An oxide film grows at 300 K by the Cabrera–Mott law, $dX/dt=u\,e^{b/X}$. Here $X$ is the thickness, $u$ a speed that contains the barrier for ion entry, and $b$ a length that measures how strongly the field lowers this barrier. The example uses rough values for aluminium, $b=34.8$ nm and $u=2.64\times10^{-15}$ nm/s, and starts at $X_0=1$ nm. The exact solution needs an exponential integral; the dashed curve replaces it by an elementary expression without $X_0$. With an assumed noise of 0.02 nm per reading, when is that enough?

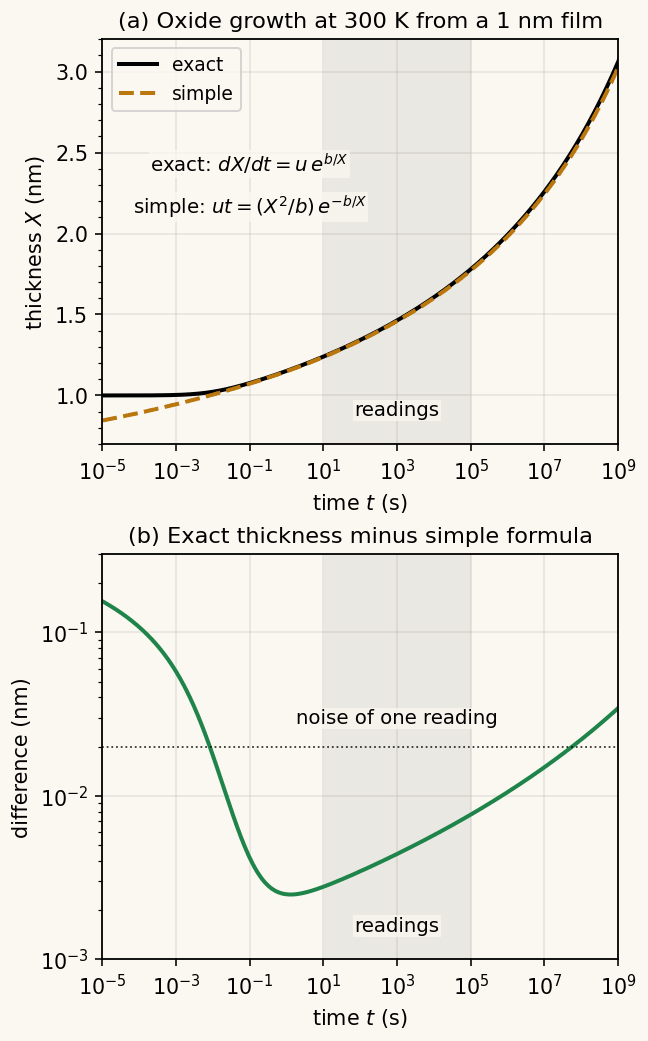

**Claim.** Let $X$ be the exact thickness at time $t>0$ and $X_s$ the simple one. Let $\tau$ be the time at which the dashed curve passes through $X_0$. Then

$$0<X-X_s\le\frac{X^2}{b+2X}\left[\ln\!\left(1+\frac{2X}{b}\right)+\ln\!\left(1+\frac{\tau}{t}\right)\right].$$

**Proof.** Define

$$F(X)=\int_0^X e^{-b/x}dx,\qquad G(X)=\frac{X^2}{b}e^{-b/X}.$$

Separating variables gives the exact law $ut=F(X)-F(X_0)$; the simple one is $ut=G(X_s)$. Differentiating $G$ and integrating back,

$$G(X)=F(X)+\int_0^X\frac{2x}{b}e^{-b/x}dx,$$

so that $F<G\le(1+2X/b)F$.

Since $G(X_s)=ut<F(X)<G(X)$ and $G$ increases, $X_s<X$. The two approximations, dropping the integral and dropping the starting film, therefore err in the same direction and cannot cancel.

For the size, split the logarithm:

$$\ln\frac{G(X)}{G(X_s)}=\ln\frac{G(X)}{F(X)}+\ln\frac{F(X)}{ut}.$$

The first term is at most $\ln(1+2X/b)$. In the second, $F(X)=ut+F(X_0)\le u(t+\tau)$, because $u\tau=G(X_0)$. Finally, $(\ln G)'=b/x^2+2/x$ decreases with $x$, so between $X_s$ and $X$ it is at least $(b+2X)/X^2$. Dividing by this slope gives the claim. $\square$

**The early limit.** In panel (a), find where the dashed curve crosses 1.0 nm: that time is $\tau$, and the formula puts it at 0.0083 s. The starting film acts as a head start no longer than this. At $t=0.01$ s the black curve is near 1.02 nm, and the bound is

$$0.0282\,(0.057+0.604)\approx0.019\text{ nm},$$

just inside the noise. Panel (b) agrees: the falling green branch has already passed below the dotted line.

**The late limit.** Once $t\gg\tau$, only the first logarithm matters. Its contribution grows roughly as $2X^3/b^2$, which is why the green curve turns upward again. The bound reaches 0.02 nm at $X\approx2.45$ nm. Follow that height to the black curve in panel (a) and read the time, about $4\times10^7$ s. In panel (b) the green curve meets the dotted line slightly later, as it should if the bound is safe but close.

**Range.** For these parameters the simple formula stays within the noise of one reading from about $10^{-2}$ s to $4\times10^7$ s, or from 1.02 to 2.45 nm. This is a statement about solving the growth law; whether a real film keeps to that law for more than a year is a separate matter.

The range depends on the precision demanded. Averaging 25 independent readings at one time would reduce the noise to $0.02/\sqrt{25}=0.004$ nm. Lay a horizontal line at that height in panel (b). Its right-hand crossing with the green curve is the new upper limit, and it falls inside the grey band. Readings to the right of it, averaged in this way, call for the exact solution, although the two curves in panel (a) still look like one.